\section*{Permanent sticking of two dried lines}

Two neighbouring lines that touch while a rinse dries are held together by adhesion and pulled apart by their own bending stiffness. For identical lines of width $w$, height $H$ and gap $s$, the balance fixes the length $L_*$ that stays unbonded above the base:
\begin{equation}
L_*^4=\frac{3E'w^3s^2}{4W}.
\label{eq:result}
\end{equation}
Here $E'$ is the plane-strain bending modulus and $W$ is the work of adhesion. Flat contact along the upper parts can persist after drying only if $H>L_*$.

\subsection*{Premises and conventions}

\begin{enumerate}
\item The two lines are parallel, clamped at a rigid base, and straight when free. They are long, and nothing varies along their length. All energies below are therefore energies per unit length of the line pair.
\item Each line is a linearly elastic, slender beam with small slopes. Its cross-sections stay plane and normal to its axis, so its elastic energy is bending energy alone.
\item The liquid is gone. No capillary pressure acts, and no other line exerts a force on the pair.
\item Adhesion acts where the facing side walls touch and nowhere else. Separating a unit area of joined interface costs the energy $W$, and joining it again returns the same energy. $W$ counts the interface once, not once per wall.
\item Motion is overdamped, so the pair moves in the direction that lowers its energy. Thermal activation over an energy barrier is left out. ``Persist'' means: stay at a local minimum of the energy with a bonded area that is not zero.
\end{enumerate}

Let $x$ be the height above the base, from $0$ to $H$. Let $u_1(x)$ and $u_2(x)$ be the deflections of the two lines, each counted positive towards the other line. The local gap is $s-u_1-u_2$, which cannot be negative. A prime on a deflection means $d/dx$; the prime on $E'$ is part of its name.

\subsection*{Step 1: bending energy of the pair}

Let $t$ be the distance from the mid-plane of a line, measured across its width. A line with curvature $u''$ has the vertical strain $tu''$ at $t$, up to a sign that depends on the direction of $t$. The energy density is $\tfrac12E't^2u''^2$. Integration over the width gives the energy per unit height
\begin{equation}
\frac12u''^2\int_{-w/2}^{w/2}E't^2\,dt=\frac12Bu''^2,
\qquad B=\frac{E'w^3}{12}.
\label{eq:B}
\end{equation}
The bending energy of both lines is then
\begin{equation}
U_b=\frac B2\int_0^H\left(u_1''^2+u_2''^2\right)dx .
\end{equation}

Introduce the mean closing deflection $m$ and the common sideways lean $a$:
\begin{equation}
m=\frac{u_1+u_2}{2},\qquad a=\frac{u_1-u_2}{2}.
\end{equation}
Since $u_1=m+a$ and $u_2=m-a$, the mixed terms cancel:
\begin{equation}
U_b=B\int_0^H\left(m''^2+a''^2\right)dx .
\label{eq:split}
\end{equation}
The gap is $s-2m$, so contact constrains $m$ and leaves $a$ free. The lowest energy therefore has $a''=0$ everywhere. The clamped base requires $a(0)=a'(0)=0$, which leaves $a=0$. Both lines bend equally, and each closes half the gap. This symmetry is a result of minimising the energy, not an extra premise.

\subsection*{Step 2: why the contact is flat}

Let bonding begin at height $L$. Where the walls touch, the gap is zero and
\begin{equation}
m=\frac s2 .
\end{equation}
If the walls touch everywhere from $L$ to $H$, then $m''=0$ there. This upper part stores no bending energy and has the largest bonded length possible for the given $L$. Any opening above $L$ would lose adhesion energy without lowering the bending energy of that part below zero. The state of lowest energy for a given $L$ is therefore flat contact all the way to the top.

The slope of a beam must be continuous, because a kink would need infinite bending energy. The unbonded part thus has to satisfy four conditions:
\begin{equation}
m(0)=0,\qquad m'(0)=0,\qquad m(L)=\frac s2,\qquad m'(L)=0 .
\label{eq:bc}
\end{equation}

\subsection*{Step 3: shape of the unbonded part}

Let $m_0$ satisfy \eqref{eq:bc} and $m_0''''=0$. Any other shape with the same end conditions is $m_0+\eta$, where $\eta$ and $\eta'$ vanish at both ends. Two integrations by parts give
\begin{equation}
\int_0^L m_0''\eta''\,dx
=\Big[m_0''\eta'-m_0'''\eta\Big]_0^L+\int_0^L m_0''''\eta\,dx=0 .
\end{equation}
Consequently
\begin{equation}
\int_0^L(m_0''+\eta'')^2dx=\int_0^Lm_0''^2dx+\int_0^L\eta''^2dx ,
\end{equation}
and $m_0$ has the lowest bending energy.

The equation $m_0''''=0$ makes $m_0$ a cubic polynomial. The two conditions at the base remove its constant and linear terms, so $m_0=c_2x^2+c_3x^3$. The conditions at $L$ read
\begin{equation}
c_2L^2+c_3L^3=\frac s2,\qquad 2c_2L+3c_3L^2=0 .
\end{equation}
The second gives $c_3=-2c_2/(3L)$. Insertion in the first gives $c_2=3s/(2L^2)$ and then $c_3=-s/L^3$. Hence
\begin{equation}
m_0(x)=\frac s2\left(\frac{3x^2}{L^2}-\frac{2x^3}{L^3}\right).
\label{eq:shape}
\end{equation}
Its slope, $m_0'=3sx(L-x)/L^3$, is not negative between $0$ and $L$. The deflection therefore rises steadily from $0$ to $s/2$, and the lines do not pass through each other.

\subsection*{Step 4: total energy as a function of $L$}

The curvature of \eqref{eq:shape} is
\begin{equation}
m_0''=\frac{3s}{L^2}\left(1-\frac{2x}{L}\right).
\end{equation}
With $\xi=x/L$, the bending energy of the pair becomes
\begin{equation}
U_b=B\,\frac{9s^2}{L^3}\int_0^1(1-2\xi)^2d\xi
=\frac{3Bs^2}{L^3}=\frac{E'w^3s^2}{4L^3},
\label{eq:Ub}
\end{equation}
because the integral equals $1/3$.

The bonded area per unit line length is $H-L$. Take the separated, straight lines as the zero of energy. The energy of the touching pair is
\begin{equation}
U(L)=\frac{E'w^3s^2}{4L^3}-W(H-L),\qquad 0<L<H .
\label{eq:U}
\end{equation}
A longer unbonded part lowers the bending energy but gives up adhesion.

\subsection*{Step 5: equilibrium and its stability}

The derivative of \eqref{eq:U} is
\begin{equation}
\frac{dU}{dL}=-\frac{3E'w^3s^2}{4L^4}+W .
\label{eq:dU}
\end{equation}
It vanishes at the single positive length $L_*$ given by \eqref{eq:result}. The second derivative there is
\begin{equation}
\left.\frac{d^2U}{dL^2}\right|_{L_*}
=\frac{3E'w^3s^2}{L_*^5}=\frac{4W}{L_*}>0,
\end{equation}
so the equilibrium is a minimum.

The same balance can be read at the edge of the bond. Equation \eqref{eq:shape} gives $m_0''(L)=-3s/L^2$, and therefore
\begin{equation}
B\,[m_0''(L)]^2=\frac{9Bs^2}{L^4}=\frac{3E'w^3s^2}{4L^4}=-\frac{dU_b}{dL}.
\end{equation}
The left side is the bending energy released per unit of newly opened interface. At equilibrium it equals $W$, so the curvature at the bond edge has magnitude $\sqrt{W/B}$. This magnitude does not depend on the gap.

\subsection*{Step 6: the condition on the height}

The length $L_*$ contains no $H$. The height enters through the requirement that the bond edge lie on the line, below its top. There are two cases.

\textbf{Case $H>L_*$.} The minimum lies inside the allowed range. If drying leaves a flat contact with $L<L_*$, then $dU/dL<0$ and the bond peels upwards until $L=L_*$. If it leaves one with $L_*<L<H$, then $dU/dL>0$ and the bond closes downwards to the same point. The bonded length that remains is $H-L_*$.

\textbf{Case $H\le L_*$.} Every allowed $L$ is smaller than $L_*$, so $dU/dL<0$ throughout. Peeling lowers the energy until no bonded area is left. The tops may then still touch along a line, but a contact without area has no adhesion energy in this model. The remaining energy is \eqref{eq:split}. Multiplying all deflections by $1-\epsilon$, with $0<\epsilon<1$, keeps the lines from overlapping and multiplies this energy by $(1-\epsilon)^2$. The energy falls, so the lines spring back until they are straight.

Flat contact can therefore persist only if
\begin{equation}
H>L_*\quad\Longleftrightarrow\quad
N\equiv\frac{3E'w^3s^2}{4WH^4}<1 .
\label{eq:condition}
\end{equation}
The number $N=(L_*/H)^4$ has no dimension. Solved for the work of adhesion or for the gap, the condition reads
\begin{equation}
W>W_c=\frac{3E'w^3s^2}{4H^4},
\qquad
s<s_c=2H^2\sqrt{\frac{W}{3E'w^3}} .
\label{eq:critical}
\end{equation}

\subsection*{Step 7: persistent does not mean lowest in energy}

Equation \eqref{eq:result} allows $E'w^3s^2/4$ to be replaced by $WL_*^4/3$. The energy becomes
\begin{equation}
U(L)=W\left(\frac{L_*^4}{3L^3}+L-H\right),
\qquad
U(L_*)=W\left(\frac{4L_*}{3}-H\right).
\label{eq:Ucompact}
\end{equation}
Separated lines have zero energy. This gives three ranges:
\begin{itemize}
\item For $H\le L_*$, flat contact cannot persist.
\item For $L_*<H<\tfrac43L_*$, flat contact persists although the separated state has the lower energy. The contact is metastable.
\item For $H>\tfrac43L_*$, flat contact has the lower energy.
\end{itemize}
At $H=\tfrac43L_*$ the two states have equal energy. A comparison of these energies alone would thus give too large a threshold height for persistence.

A persistent contact opens if its lower bond edge is driven from $L_*$ to the top. The energy needed per unit line length is
\begin{equation}
\Delta U=U(H)-U(L_*)
=W\left(\frac{L_*^4}{3H^3}+H-\frac{4L_*}{3}\right),
\label{eq:barrier}
\end{equation}
where $U(H)$ is the limit $L\to H$. It is positive for $H>L_*$, because $U$ rises from $L_*$ to $H$. This is the barrier for opening the bond from below, uniformly along the lines.

\subsection*{Numerical illustration: silicon fins with hydroxylated native oxide}

Consider two fins with a silicon core of width $w=8$~nm, a height $H=130$~nm and a gap $s=16$~nm between their oxide surfaces. The model gives the oxide no bending stiffness, so $w$ is the core width. The hydroxylated surfaces enter through an assumed work of adhesion $W=0.1$~J/m$^2$.

\textbf{Modulus.} Let the fins stand upright along $[001]$, run along $[110]$ and have their width along $[1\bar10]$. These axes are normal to mirror planes of the crystal's point group, so normal strains along them produce no shear stress. The strain along a long fin is zero. Let $e_h$ be the strain along the height and $e_w$ the strain across the width. In the cube axes the strain components are $\varepsilon_{11}=\varepsilon_{22}=e_w/2$, $\varepsilon_{12}=-e_w/2$ and $\varepsilon_{33}=e_h$. The cubic elastic energy density becomes
\begin{equation}
\phi=\frac12C_we_w^2+C_{12}e_we_h+\frac12C_{11}e_h^2,
\qquad
C_w=\frac{C_{11}+C_{12}}2+C_{44}.
\end{equation}
A slender fin is taken to carry no normal stress across its width, so $\partial\phi/\partial e_w=0$ and $e_w=-C_{12}e_h/C_w$. The stress along the height is $\partial\phi/\partial e_h=E'e_h$, with
\begin{equation}
E'=C_{11}-\frac{C_{12}^2}{C_w}.
\end{equation}
The compiled values (Oses 2018) are $C_{11}=165.64$~GPa, $C_{12}=63.94$~GPa and $C_{44}=79.51$~GPa. They give $E'=145$~GPa.

\textbf{Unbonded length.} Equation \eqref{eq:result} gives
\begin{equation}
L_*=\left(\frac{3E'w^3s^2}{4W}\right)^{1/4}=109\ \text{nm}.
\end{equation}
The fin height exceeds this length, and $N=0.498$. Flat contact can persist, with a bonded length $H-L_*=20.8$~nm at the top. The largest slope follows from \eqref{eq:shape} at $x=L_*/2$ and is $3s/(4L_*)=0.110$.

\textbf{Energy.} The height at which the two states have equal energy is $\tfrac43L_*=146$~nm. The fins are lower than this, so their contact is metastable. Its energy lies $9.73$~eV per nanometre of fin length above that of the separated fins. The barrier \eqref{eq:barrier} against uniform opening from below is $3.73$~eV per nanometre.

\textbf{Thresholds.} With the other inputs unchanged, \eqref{eq:critical} gives $W_c=0.0498$~J/m$^2$ and $s_c=22.7$~nm. In this model the fins separate by themselves after drying if the work of adhesion is at or below $W_c$, or if the gap is at least $s_c$. Since $W$ is assumed, $L_*$, $s_c$ and the energies belong to the model fins; $W_c$ follows from their geometry and the compiled elastic constants.

The gap $s$ is varied in the plot, which shows the two threshold heights $L_*$ and $\tfrac43L_*$ for fixed $w=8$~nm, $E'=145$~GPa and $W=0.1$~J/m$^2$. Flat contact cannot persist on or below the lower curve, is metastable between the curves, and has the lower energy above the upper one. The example fins lie in the metastable range, and the horizontal line at their height meets the lower curve at $s_c=22.7$~nm.

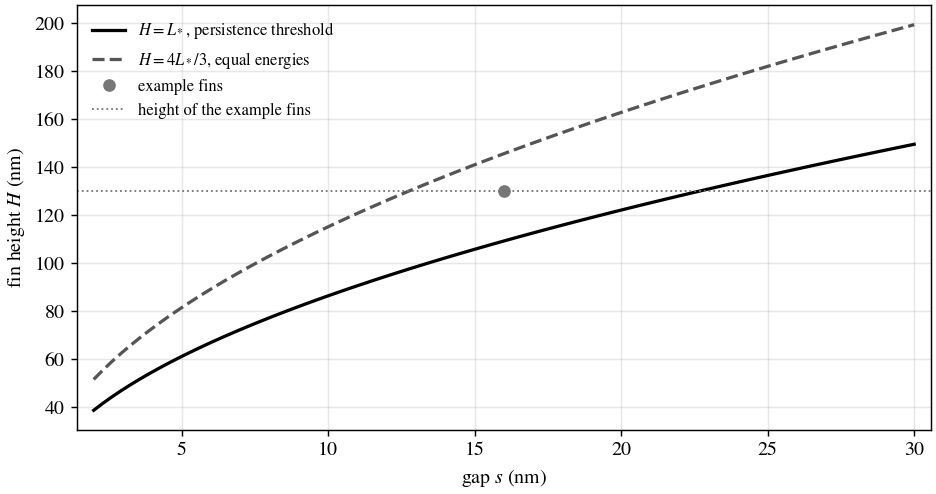

